# Does a small contact hot spot have a failure power that survives arbitrarily long pulses?

**Question**

I am modelling pulse damage at a small contact on an InP laser chip. I treat the chip as a half-space and the hot spot as a hemisphere of radius $a$ sunk into its flat face. The hemisphere has no heat capacity, so the Joule power $P=I^2R$ released in it passes at once, and uniformly, through its curved surface. The flat face is insulated, there is no other heat source, and the initial temperature is uniform. The contact fails when the temperature rise at $r=a$ reaches $\Delta T_c$.

All parameters below are assumed round values, independent of temperature. The results therefore belong to this model and are not data for InP.

| Assumed parameter | Value |
|---|---|
| Radius $a$ | 2 µm |
| Thermal conductivity $k$ | 70 W/(m K) |
| Heat capacity per volume $C$ | 1.5 J/(cm³ K) |
| Rise at failure $\Delta T_c$ | 500 K |
| Electrical resistance $R$ of the hot spot | 5 Ω |

1. What is the rise at $r=a$ after a constant power is switched on?
2. I expected the failure power to fall as $t_p^{-1/2}$ with pulse length $t_p$, so that any power would eventually destroy the contact. Does it?
3. Does the contact survive rectangular pulses of 100 ns at 0.25 A and at 0.4 A?
4. What is the failure power for pulses from 1 ns to 10000 ns, and what does doubling the radius gain?

**Answer**

The $t_p^{-1/2}$ law is the short-pulse limit. For long pulses the failure power levels off at $2\pi ka\,\Delta T_c$, and below that power the model contact does not fail at any pulse length.

## 1. The temperature rise

Let $\Delta T(r,t)$ be the rise at distance $r$ from the centre of the hemisphere, and let $D=k/C$. A field that depends on position through $r$ alone has no gradient normal to the flat face, so it satisfies the insulating condition there. The remaining problem, for $r>a$ and $t>0$, is

$$\frac{\partial \Delta T}{\partial t}=\frac{D}{r}\frac{\partial^2 (r\,\Delta T)}{\partial r^2},\qquad -2\pi a^2k\left.\frac{\partial \Delta T}{\partial r}\right|_{r=a}=P,$$

with $\Delta T=0$ at $t=0$ and as $r\to\infty$.

Take the Laplace transform in time, with variable $s$, and call the transformed rise $\Theta(r,s)$. Then $r\Theta$ obeys $(r\Theta)''=q^2\,r\Theta$ with $q=\sqrt{s/D}$. The solution that decays at large $r$ is

$$\Theta=B\,\frac{a}{r}\,e^{-q(r-a)}.$$

Its slope at $r=a$ is $-B(q+1/a)$, and the constant power transforms to $P/s$. The flux condition therefore gives

$$B=\Theta(a,s)=\frac{PR_{\rm th}}{s\,(1+\sqrt{s\tau})},\qquad R_{\rm th}=\frac{1}{2\pi ka},\qquad \tau=\frac{a^2}{D}.$$

The transform of the stored heat is $C\int_a^\infty\Theta\,2\pi r^2\,dr=P/s^2$. This is the transform of $Pt$, so energy is conserved.

To invert $B$, use the dimensionless time $x=t/\tau$ and its Laplace variable $p=s\tau$. The function to be inverted splits as

$$\frac{1}{p\,(1+\sqrt p)}=\frac1p-\frac{1}{\sqrt p\,(1+\sqrt p)}.$$

Now consider $g(x)=e^{x}\operatorname{erfc}\sqrt x$, where $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-w^2}dw$. Differentiation gives $g'=g-1/\sqrt{\pi x}$, with $g(0)=1$. Its transform $\tilde g$ thus obeys $p\tilde g-1=\tilde g-1/\sqrt p$, whence

$$\tilde g=\frac{1-1/\sqrt p}{p-1}=\frac{1}{\sqrt p\,(1+\sqrt p)}.$$

This is the second term of the split, and $1/p$ is the transform of 1. Writing $f=1-g$, we have $\Delta T(a,t)=PR_{\rm th}f(t/\tau)$, or

$$\boxed{\Delta T(a,t)=\frac{P}{2\pi ka}\left[1-e^{Dt/a^2}\operatorname{erfc}\frac{\sqrt{Dt}}{a}\right]}\tag{1}$$

## 2. Why a steady failure power exists

Substituting $w=\sqrt x+v$ in the definition of erfc gives

$$g(x)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2}e^{-2v\sqrt x}\,dv.\tag{2}$$

The integrand is positive and decreases with $x$. Hence $f$ rises steadily from 0 towards 1 and stays below 1 at every finite time. Differentiating (2) shows that the slope $f'$ is positive and decreasing.

A pulse of length $t_p$ is a step $+P$ at $t=0$ plus a step $-P$ at $t=t_p$. After the pulse the rise is therefore $PR_{\rm th}[f(t/\tau)-f((t-t_p)/\tau)]$, which falls with time because $f'$ is decreasing. The peak occurs at the end of the pulse. Setting it equal to $\Delta T_c$ gives the failure power

$$P_f(t_p)=\frac{P_\infty}{f(t_p/\tau)},\qquad P_\infty=2\pi ka\,\Delta T_c.\tag{3}$$

Since $f<1$, $P_f$ exceeds $P_\infty$ for every finite pulse. The floor exists because the thermal resistances of successive hemispherical shells have a finite sum: $\int_a^\infty dr/(2\pi kr^2)=R_{\rm th}$.

**Short pulses.** Insert $1-z<e^{-z}<1-z+z^2/2$, with $z=2v\sqrt x$, into (2). The result is

$$2\sqrt{x/\pi}-x<f(x)<2\sqrt{x/\pi}.$$

For $t_p\ll\tau$, then, $f\simeq2\sqrt{x/\pi}$, and (3) approaches

$$P_{\rm short}=\frac{P_\infty}{2}\sqrt{\frac{\pi\tau}{t_p}}=\pi a^2\,\Delta T_c\sqrt{\frac{\pi kC}{t_p}}.\tag{4}$$

This is the law you expected. The upper bound on $f$ shows that it lies below $P_f$ at every pulse length.

**Long pulses.** Inserting $1-v^2<e^{-v^2}<1$ into (2) gives

$$\frac{1}{\sqrt{\pi x}}\left(1-\frac{1}{2x}\right)<g(x)<\frac{1}{\sqrt{\pi x}}.$$

For $t_p\gg\tau$ it follows that $P_f\simeq P_\infty\left[1+\sqrt{\tau/(\pi t_p)}\right]$.

**Numbers.** The diffusivity and the time scale are

$$D=\frac{0.700\ \mathrm{W/(cm\,K)}}{1.5\ \mathrm{J/(cm^3\,K)}}=0.467\ \mathrm{cm^2/s},$$

$$\tau=\frac{(2\ \mu\mathrm{m})^2}{0.0467\ \mu\mathrm{m^2/ns}}=85.7\ \mathrm{ns}.$$

The thermal resistance and the steady failure power are

$$R_{\rm th}=\frac{1}{2\pi\,(70\ \mathrm{W\,m^{-1}K^{-1}})(2\ \mu\mathrm{m})}=1.137\ \mathrm{K/mW},$$

$$P_\infty=\frac{500\ \mathrm{K}}{1.137\ \mathrm{K/mW}}=440\ \mathrm{mW}.$$

The corresponding current is $\sqrt{P_\infty/R}$ = 0.297 A.

## 3. The two pulses

For $t_p$ = 100 ns we have $x$ = 1.17 and $f$ = 0.593.

**At 0.25 A** the power is $I^2R$ = 312.5 mW, and (1) gives

$$\Delta T=(312.5\ \mathrm{mW})(1.137\ \mathrm{K/mW})(0.593)=211\ \mathrm{K}.$$

The contact survives. It also survives if this current is left on, because the limiting rise $PR_{\rm th}$ = 355 K is below $\Delta T_c$.

**At 0.4 A** the power is 800 mW, and the rise at the end of the pulse would be

$$\Delta T=(800\ \mathrm{mW})(1.137\ \mathrm{K/mW})(0.593)=540\ \mathrm{K}.$$

This exceeds $\Delta T_c$, so the contact fails during the pulse. The failure time $t_f=x_f\tau$ follows from

$$1-e^{x_f}\operatorname{erfc}\sqrt{x_f}=\frac{P_\infty}{P}=0.550.$$

Because $f$ is monotonic, the root is unique. Solving numerically gives $x_f$ = 0.848, so $t_f$ = 72.7 ns.

## 4. Pulse length and radius

Equations (3) and (4) give the following values. The last column is the energy delivered by a pulse that just causes failure.

| $t_p$ (ns) | $t_p/\tau$ | $f$ | $P_f$ (W) | $P_{\rm short}$ (W) | $P_ft_p$ (nJ) |
|---|---|---|---|---|---|
| 1 | 0.0117 | 0.111 | 3.96 | 3.61 | 3.96 |
| 10 | 0.117 | 0.293 | 1.50 | 1.14 | 15.0 |
| 100 | 1.17 | 0.593 | 0.741 | 0.361 | 74.1 |
| 1000 | 11.7 | 0.841 | 0.523 | 0.114 | 523 |
| 10000 | 117 | 0.948 | 0.464 | 0.0361 | 4640 |

The short-pulse law crosses the floor $P_\infty$ at $t_p=\pi\tau/4$ = 67.3 ns. Extrapolated to 10000 ns, it underestimates the failure power by a factor of 12.9, while $P_f$ itself lies 5.5 % above the floor.

Doubling $a$ doubles $P_\infty$ and multiplies $\tau$ by 4. With $x$ evaluated for the original radius, (3) gives

$$\frac{P_f(2a)}{P_f(a)}=\frac{2f(x)}{f(x/4)}.$$

This ratio tends to 4 for short pulses, where the failure power scales with the contact area, and to 2 for long pulses, where it scales with the radius. At 100 ns it is 2.94, which raises the failure power from 0.741 W to 2.18 W. The larger contact therefore survives the 800 mW pulse that destroys the smaller one.

How does the failure power pass from the $t_p^{-1/2}$ law to the floor, and what does the larger radius gain along the way? The plot shows $P_f$ from (3) against pulse length for radii of 2 µm and 4 µm at the same $k$, $C$ and $\Delta T_c$, together with the short-pulse law (4) and the floor $P_\infty$ for the smaller radius. The smaller contact's curve bends smoothly from one limit to the other and stays above both, even where they cross at 67.3 ns, while the gain from doubling the radius shrinks from nearly 4 towards 2 as the pulse lengthens.

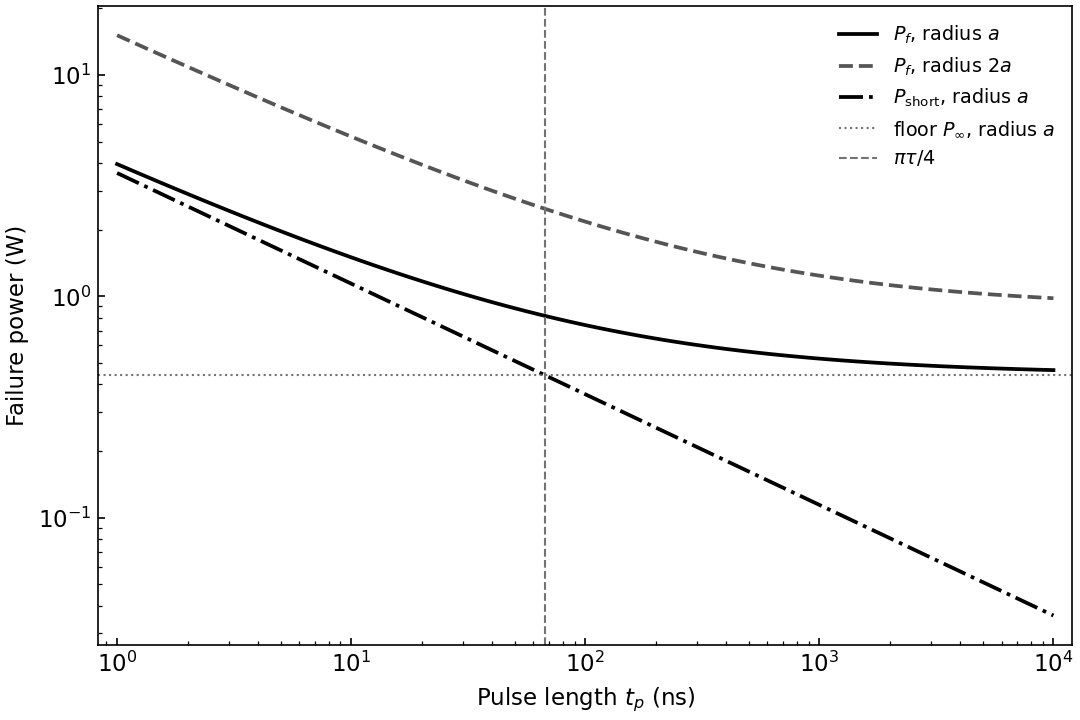

